**Student:** The uniform-field estimate gives a hole the chance $\exp(-\phi/(q\lambda E_m))$ of gaining an energy $\phi$ without a collision. That is positive for every $\phi$. So in a p-channel transistor at 3.3 V, a hole would have some chance of gaining more energy than the voltage can supply. How can that be right?

**Lecturer:** It can't, because a uniform field without an end supplies unlimited energy. Let us use a field with a finite voltage drop. Put the drain at $y=0$, let $y$ increase along the motion of the holes, and take

$$E(y)=E_m e^{y/l},\qquad y\le 0 .$$

Here $q>0$ is the elementary charge, $l$ is the decay length of the field and $\lambda$ is the mean free path. The drain of a p-channel transistor is negative relative to its source, so the field points towards the drain and accelerates holes that way. I quote all voltages as magnitudes. The claim is

$$P(\phi)=\left(1-\frac{\phi}{q\,l\,E_m}\right)^{l/\lambda}\quad\text{for }0\le\phi\le q\,l\,E_m,$$

with $P=0$ for larger $\phi$, and $P\to\exp(-\phi/(q\lambda E_m))$ when $l\to\infty$ at fixed $E_m$, $\lambda$ and $\phi$.

**Student:** The chance of what, exactly? A hole could reach $\phi$ halfway along and then collide.

**Lecturer:** That earlier flight isn't counted. The event is this: on arrival at the drain, the energy gained since the last collision is at least $\phi$. If $\phi$ is the threshold for impact ionisation, $P$ is the chance of arriving with enough energy gain. The chance of then creating a pair is a separate factor.

**Student:** And the rule for collisions?

**Lecturer:** Holes move straight towards the drain. In a short step $\delta$ a hole collides with probability $\delta/\lambda+o(\delta)$, whatever its energy, position and past. Three abbreviations will help:

$$W_0=q\,l\,E_m,\qquad u=\frac{\phi}{W_0},\qquad \kappa=\frac{l}{\lambda}.$$

$W_0$ is the energy budget, $u$ the share of it that the threshold demands, and $\kappa$ the decay length counted in mean free paths.

## First derivation: the last flight

**Lecturer:** Suppose the last collision happened at $y=-x$. What has the hole gained at the drain?

**Student:** The charge times the voltage drop:

$$q\int_{-x}^{0}E_m e^{y/l}\,dy=W_0\left(1-e^{-x/l}\right).$$

It grows with $x$, but it stays below $W_0$.

**Lecturer:** That settles the cut-off. For $\phi\ge W_0$ no finite flight is long enough, so $P=0$. For $\phi<W_0$, the gain reaches $\phi$ precisely when $x\ge d$, where

$$1-e^{-d/l}=u\quad\Longrightarrow\quad d=-l\ln(1-u).$$

**Student:** So you need the chance of no collision in the last stretch $d$. But a fast hole crosses that stretch in less time. Shouldn't it collide less often there?

**Lecturer:** Not under our rule, which counts collisions per length. Speed drops out. Let $S(x)$ be the chance of crossing a length $x$ without a collision. Adding a short step gives

$$S(x+\delta)=S(x)\left(1-\frac{\delta}{\lambda}\right)+o(\delta),$$

so $S'=-S/\lambda$. With $S(0)=1$ this gives $S(x)=e^{-x/\lambda}$. Now insert $d$:

$$P=e^{-d/\lambda}=\exp\left[\frac{l}{\lambda}\ln(1-u)\right]=(1-u)^{\kappa}.$$

**Student:** The exponential I started from has no such power in it. Where does it come back?

**Lecturer:** Take the logarithm and expand it for $0<u<1$:

$$\ln P=-\kappa\left(u+\frac{u^2}{2}+\frac{u^3}{3}+\dots\right)
=-\frac{\phi}{q\lambda E_m}\left(1+\frac{u}{2}+\frac{u^2}{3}+\dots\right).$$

The prefactor is free of $l$, because $\kappa u=\phi/(q\lambda E_m)$. At fixed $E_m$ and $\phi$, $u$ goes to zero as $l$ grows, and the bracket tends to 1. That is your exponential.

**Student:** Then for finite $l$ the bracket exceeds 1, and my exponential is too large.

**Lecturer:** Yes, for every $\phi$ between zero and the budget. The slope shows why:

$$\frac{\partial\ln P}{\partial\phi}=-\frac{1}{q\lambda E_m(1-u)} .$$

The field at the start of the required flight is $E(-d)=E_me^{-d/l}=E_m(1-u)$. A slightly higher threshold must be paid for by starting further upstream, where the field is $E_m(1-u)$ and no longer $E_m$.

## Second derivation: the unspent share of the budget

**Student:** I could object that everything hangs on that one length $d$. Can you get the result without it?

**Lecturer:** Yes, by averaging over all holes that pass a point $y$. We won't use $d$ or the survival law $S$. The energy available upstream of $y$ is

$$W(y)=q\int_{-\infty}^{y}E_m e^{y'/l}\,dy'=W_0e^{y/l}.$$

Let $\varepsilon$ be the energy a hole has gained since its last collision. It lies between 0 and $W(y)$. Define the share it has not gained,

$$r=1-\frac{\varepsilon}{W(y)},\qquad 0\le r\le 1 .$$

**Student:** Why that share, and not the gained one?

**Lecturer:** Because its motion is simple. During a flight, $\varepsilon$ and $W$ both grow at the rate $qE(y)$ per unit length, so $W-\varepsilon$ stays constant. Since $r=(W-\varepsilon)/W$ and $W\propto e^{y/l}$,

$$\frac{dr}{dy}=-\frac{r}{l}\quad\text{in flight}.$$

At a collision the count of $\varepsilon$ restarts at zero, so $r$ jumps to 1.

**Student:** So $r$ decays and is thrown back to 1 at random places. How do you get a distribution from that?

**Lecturer:** Through its moments. Let $R_n(y)=\langle r^n\rangle$ for $n=0,1,2,\dots$, averaged over the holes at $y$. Over a step $\delta$, a hole that does not collide has its $r^n$ multiplied by $1-n\delta/l+o(\delta)$. A hole that does collide has $r^n=1+O(\delta)$ at the end of the step. Hence

$$R_n(y+\delta)=\left(1-\frac{\delta}{\lambda}\right)\left(1-\frac{n\delta}{l}\right)R_n(y)+\frac{\delta}{\lambda}+o(\delta).$$

**Student:** You multiplied an average by a collision probability. That needs the two to be independent.

**Lecturer:** It does, and the rule supplies it: a collision in the next step is independent of the present energy and of the past. Rearranging, dividing by $\delta$ and letting it go to zero gives

$$\frac{dR_n}{dy}=-\frac{n}{l}R_n+\frac{1}{\lambda}(1-R_n).$$

The general solution is

$$R_n(y)=\frac{\kappa}{n+\kappa}+C_n\,e^{-(n+\kappa)y/l}.$$

**Student:** You can't simply drop $C_n$.

**Lecturer:** The bounds on $r$ remove it. Since $0\le r\le1$, each $R_n$ lies between 0 and 1 at every $y$. The field extends to $y\to-\infty$, where the last term grows without bound unless $C_n=0$. Therefore

$$\langle r^n\rangle=\frac{\kappa}{n+\kappa}=\int_0^1 r^n\,\kappa r^{\kappa-1}\,dr .$$

The integral displays a probability density, $\kappa r^{\kappa-1}$ on $0<r<1$, with these moments.

**Student:** It is *a* density with these moments. Another one might share them.

**Lecturer:** Not here. By Hausdorff's moment theorem, a probability distribution on a bounded interval is determined by its moments of all non-negative integer orders. Our $r$ is confined to $[0,1]$, so the density is settled.

Now go to the drain, where $W=W_0$. The condition $\varepsilon\ge\phi$ reads $r\le1-u$. For $0\le u\le1$,

$$P=\int_0^{1-u}\kappa r^{\kappa-1}\,dr=(1-u)^\kappa .$$

For $u>1$ the condition would require a negative $r$, so $P=0$.

**Student:** And the limit of large $l$, without borrowing your series?

**Lecturer:** Write $a=\phi/(q\lambda E_m)$, which stays fixed. Then $u=a/\kappa$, and

$$P=\left(1-\frac{a}{\kappa}\right)^{\kappa}\longrightarrow e^{-a}\qquad(\kappa\to\infty).$$

**Student:** Let me test the two routes against each other. Your $n=1$ moment gives $\langle r\rangle=\kappa/(1+\kappa)$, so the mean gain at the drain is $W_0/(1+\kappa)$. The first route gives me $P(\phi)$, and the mean of a non-negative quantity is the integral of the chance of exceeding each value:

$$\langle\varepsilon\rangle=\int_0^{W_0}\left(1-\frac{\phi}{W_0}\right)^\kappa d\phi=\frac{W_0}{1+\kappa}.$$

They agree.

## A model transistor at 3.3 V

**Student:** Now the transistor. With 3.3 V on the drain, is the budget 3.3 eV?

**Lecturer:** Not in this model. I take the source as the voltage reference and assume that a saturation voltage of 0.8 V drops before the exponential region. The rest drops within it, so $lE_m$ equals the difference and $W_0$ is 2.50 eV. Let me also assume a decay length $l$ of 100 nm and a mean free path $\lambda$ of 8 nm. Then $E_m$ is 2.50 × 10⁵ V/cm and $\kappa$ is 12.5. The mean gain at the drain is 0.185 eV.

For the ionisation threshold I assume four values in turn, so that you can see the budget run out:

| Threshold $\phi$ (eV) | Required flight $d$ (nm) | $(1-u)^\kappa$, or 0 above budget | $\exp(-\phi/(q\lambda E_m))$ |
|---|---|---|---|
| 1.0 | 51.1 | 0.00169 | 0.00674 |
| 1.5 | 91.6 | 1.06 × 10⁻⁵ | 5.53 × 10⁻⁴ |
| 2.0 | 161 | 1.83 × 10⁻⁹ | 4.54 × 10⁻⁵ |
| 2.7 | none | 0 | 1.37 × 10⁻⁶ |

**Student:** At 1.5 eV the exponential is larger by a factor of 52.1. And the last threshold is below 3.3 eV, yet the chance is zero.

**Lecturer:** Because the threshold must be compared with $W_0$, the energy available in the exponential region. These are results of the model with its assumed parameters. At 1.5 eV the required flight starts where the field is 1.00 × 10⁵ V/cm, and the slope formula turns that lower field into a steeper fall of $\ln P$.

The chance $P$ of arriving at the drain with an energy gain of at least $\phi$ is plotted here on a logarithmic scale against the threshold $\phi$, beside your exponential, with $W_0$ held at 2.50 eV, $l$ at 100 nm and $\lambda$ at 8 nm. The two curves leave $\phi=0$ together, but the exponential stays a straight line while $(1-u)^\kappa$ bends down ever more steeply as the threshold nears the budget.

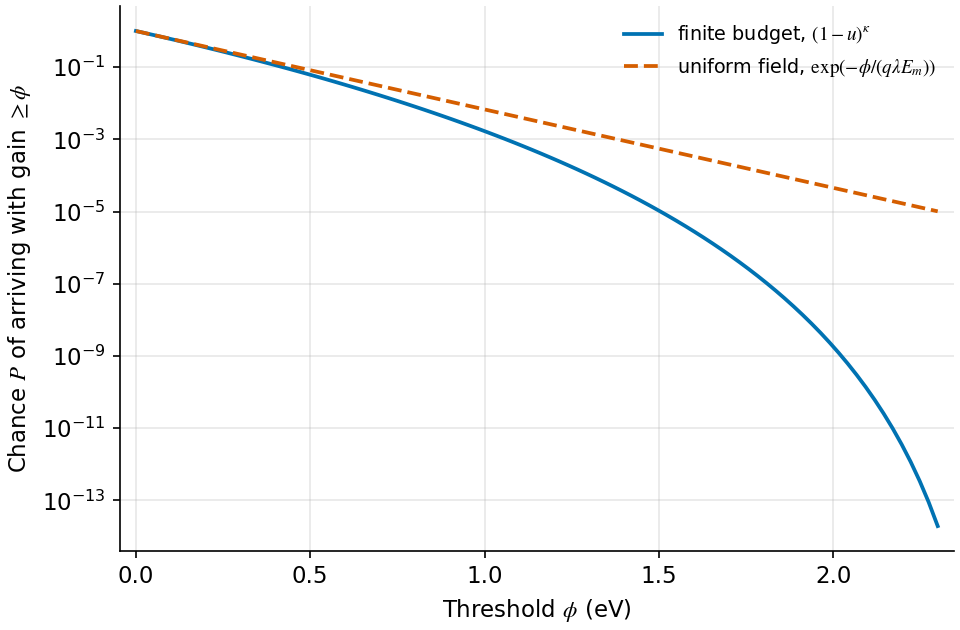

**Student:** One more objection. If I stretch $l$ in this transistor, shouldn't I approach the exponential?

**Lecturer:** Look at what you hold fixed. The exponential limit keeps $E_m$, so the budget grows with $l$. If the voltage is fixed, $W_0$ and $u$ are fixed and $E_m=W_0/(ql)$ falls. Then for $0<u<1$ the power $(1-u)^{l/\lambda}$ goes to zero as $l$ grows. Those are two different limits.

## What each route assumes

**Student:** Then tell me what I have signed up to. What do the routes share?

**Lecturer:** They share four premises:

- The field is the given function of $y$, unaffected by the individual hole.
- Holes move straight towards the drain, so path length equals displacement.
- Collisions are independent, with one constant $\lambda$.
- Energy gain is counted from the last collision, and energy left over from before it is not included.

**Student:** And the first route by itself?

**Lecturer:** For a threshold below the budget, it uses the field between $-d$ and the drain, and it needs the holes to have passed $-d$. Further upstream the field may have any profile that nowhere points away from the drain, since a longer flight then still gains at least $\phi$. If holes start at $y=-L$ with zero gain, the result still holds for $d\le L$. For $d>L$ the chance is zero, since the available drop is then too small.

**Student:** The second route, as you ran it, had no such start. You used $y\to-\infty$ to remove $C_n$.

**Lecturer:** Right. It assumes the exponential profile all the way upstream, and it calls on the moment theorem.  With a start at $-L$ and zero gain there, count the gain from the start until the first collision. If $r$ is still defined with $W(y)=W_0e^{y/l}$, the condition becomes $R_n(-L)=1$, and the moments at the drain are

$$R_n(0)=\frac{\kappa}{n+\kappa}+\frac{n}{n+\kappa}\,e^{-(n+\kappa)L/l}.$$

**Student:** So the moments change, but you just said the chance for $d\le L$ does not. Isn't that a contradiction?

**Lecturer:** No. These are the moments of the old density kept on $e^{-L/l}<r<1$, plus a lump of weight $e^{-L/\lambda}$ at $r=e^{-L/l}$. The lump holds the holes that have not collided since the start. Its weight equals the part of the old density that was cut away below $e^{-L/l}$. For $d\le L$ we have $1-u\ge e^{-L/l}$, so the range $r\le1-u$ contains the whole lump, and the total is again $(1-u)^\kappa$.